## Width-tolerant unbalanced Mach-Zehnder filter

Two rib arms of different widths $w_1, w_2$ and lengths $L_1, L_2$ join the same pair of splitters. With $k=2\pi/\lambda$ and effective indices $n_i$, the phase difference is

$$\phi = k\,(n_1L_1-n_2L_2).$$

Fabrication adds the same error $\delta$ to both full widths and leaves the lengths unchanged. A prime denotes $\partial/\partial w$ at fixed wavelength. The splitters are taken to add no phase difference, and the output power is $A+B\cos\phi$ with $A$ and $B$ constant over the range considered. The task is to choose $L_2/L_1$ so that $\phi$ has no first-order dependence on $\delta$.

### A wrong attempt

**This attempt is wrong, and so is its answer.**

1. A common width error rescales both effective indices: $n_i\to(1+\varepsilon)\,n_i$.
2. The phase then changes by $\Delta\phi=\varepsilon k\,(n_1L_1-n_2L_2)$.
3. This vanishes when the optical lengths match, $n_1L_1=n_2L_2$, so

$$\frac{L_2}{L_1}=\frac{n_1}{n_2}\qquad\text{(wrong)}.$$

### The symptom

Let the index of arm 2 be insensitive to width, $n_2'=0$, while $n_1'\neq0$. A width error then changes the phase of arm 1 alone, and

$$\frac{d\phi}{d\delta}=kL_1n_1'\neq 0 .$$

The wrong rule nevertheless promises zero drift at a finite $L_1$. It contains no width derivative, so it cannot distinguish a sensitive arm from an insensitive one.

### The faulty line

The fault is in line 1, which uses one $\varepsilon$ for both arms. To first order the relative index changes are

$$\varepsilon_i=\frac{n_i'}{n_i}\,\delta ,$$

and they agree only if $n_1'/n_1=n_2'/n_2$. With the lengths of the wrong rule, the drift is

$$\frac{d\phi}{d\delta}=k\,(n_1'L_1-n_2'L_2)=kL_1n_1\left(\frac{n_1'}{n_1}-\frac{n_2'}{n_2}\right).$$

Matching the optical lengths sets $\phi$ itself to zero, not its derivative.

### The mended derivation

Expand the phase at fixed wavelength:

$$\phi(\delta)=\phi(0)+k\,(n_1'L_1-n_2'L_2)\,\delta+O(\delta^2).$$

The first-order term vanishes when

$$\boxed{L_1n_1'=L_2n_2'}\qquad\Longrightarrow\qquad \frac{L_2}{L_1}=\frac{n_1'}{n_2'} .$$

Positive lengths require $n_1'$ and $n_2'$ to have the same sign.

The free spectral range follows from the wavelength dependence. With the group index $n_{g,i}=n_i-\lambda\,\partial n_i/\partial\lambda$,

$$\frac{\partial\phi}{\partial\lambda}=-\frac{2\pi}{\lambda^2}\,(n_{g,1}L_1-n_{g,2}L_2).$$

Neighbouring maxima differ by $2\pi$ in $\phi$. Treating $\phi$ as linear in $\lambda$ across one period gives

$$\boxed{\Delta\lambda_{\rm FSR}=\frac{\lambda^2}{|n_{g,1}L_1-n_{g,2}L_2|}}$$

provided the denominator is nonzero. Inserting the tolerance condition gives

$$\Delta\lambda_{\rm FSR}=\frac{\lambda^2}{L_1\,|n_{g,1}-n_{g,2}\,n_1'/n_2'|}.$$

The ratio of the lengths therefore sets the tolerance, and their common scale sets the free spectral range.

### A model for the two arms

Take widths of 450 nm and 800 nm at a wavelength of 1310 nm. Each arm is modelled by a scalar lateral mode equation, $\psi''+k^2(N^2-n^2)\psi=0$, where here the primes on $\psi$ mean $d/dx$. The slab index $N$ has the assumed value $N_r=$ 3.0 under the rib and $N_s=$ 2.3 beside it. The corresponding slab group indices, $M=N-\lambda\,dN/d\lambda$, are assumed to be $M_r=$ 3.8 and $M_s=$ 3.9. All numerical results below belong to this model.

The fundamental mode is $\cos\kappa x$ under the rib and decays as $e^{-\gamma|x|}$ beside it. Continuity of $\psi$ and its slope gives $\kappa\tan(\kappa w/2)=\gamma$. Put $D^2=N_r^2-N_s^2$, $\kappa=kD\cos\theta$ and $\gamma=kD\sin\theta$. Then

$$\theta=\frac{kwD}{2}\cos\theta,\quad 0<\theta<\frac{\pi}{2},\qquad n^2=N_r^2\sin^2\theta+N_s^2\cos^2\theta .$$

Differentiating the equation for $\theta$ with respect to $w$ gives $\theta'=\theta/[w(1+\theta\tan\theta)]$. Since $nn'=D^2\sin\theta\cos\theta\,\theta'$,

$$n'=\frac{D^2s}{nw},\qquad s=\frac{\theta\sin\theta\cos\theta}{1+\theta\tan\theta}.$$

For the group index, use $n_g=n+dn/d\ln k$ and $dN/d\ln k=M-N$. These give

$$\frac{d\ln(kD)}{d\ln k}=\frac{N_rM_r-N_sM_s}{D^2},\qquad \frac{d\theta}{d\ln k}=\frac{\theta}{1+\theta\tan\theta}\,\frac{N_rM_r-N_sM_s}{D^2}.$$

Differentiating $n^2$ and collecting terms yields

$$n\,n_g=\Gamma N_rM_r+(1-\Gamma)N_sM_s,\qquad \Gamma=\sin^2\theta+s .$$

| Arm | Width (nm) | $n$ | $n'$ (µm⁻¹) | $n_g$ |
|---|---|---|---|---|
| 1 | 450 | 2.840 | 0.471 | 3.937 |
| 2 | 800 | 2.931 | 0.136 | 3.870 |

### The size of the error

Let $L_1=$ 100 µm and $\delta=$ 5 nm. The phase changes below come from solving the mode equation again at the enlarged widths, so they include all orders in $\delta$ within the model.

| Rule | $L_2$ (µm) | $\phi(\delta)-\phi(0)$ (rad) |
|---|---|---|
| Wrong: $n_1L_1=n_2L_2$ | 96.9 | 0.803 |
| Mended: $n_1'L_1=n_2'L_2$ | 345 | −0.00374 |

The mended second arm is 3.56 times as long as the wrong one. For the wrong lengths, the first-order formula predicts a drift of 0.812 rad, and the full solution moves the response by 0.128 of a fringe period. The mended lengths leave a drift whose magnitude is less than one hundredth of that. Their first-order term is zero, so the remainder starts at order $\delta^2$.

Cancelling the first-order term of $\phi(\delta)$ by setting $L_1n_1'=L_2n_2'$ is the step illustrated here, with the phase change from the full mode solution plotted against the width error $\delta$ for both rules. The wavelength of 1310 nm, the design widths of 450 nm and 800 nm, and $L_1=$ 100 µm are held fixed, and each rule keeps its own $L_2$. The wrong lengths give a nearly straight line that crosses zero with a steep slope, while the mended curve is level at $\delta=0$ and stays close to zero on both sides.

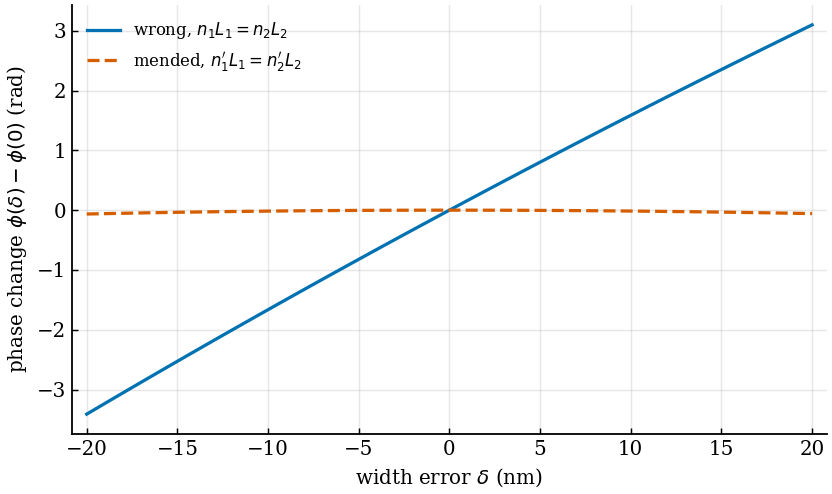

The mended filter has a free spectral range of 1.82 nm. Multiplying both of its lengths by a common factor divides this range by that factor and preserves the tolerance condition.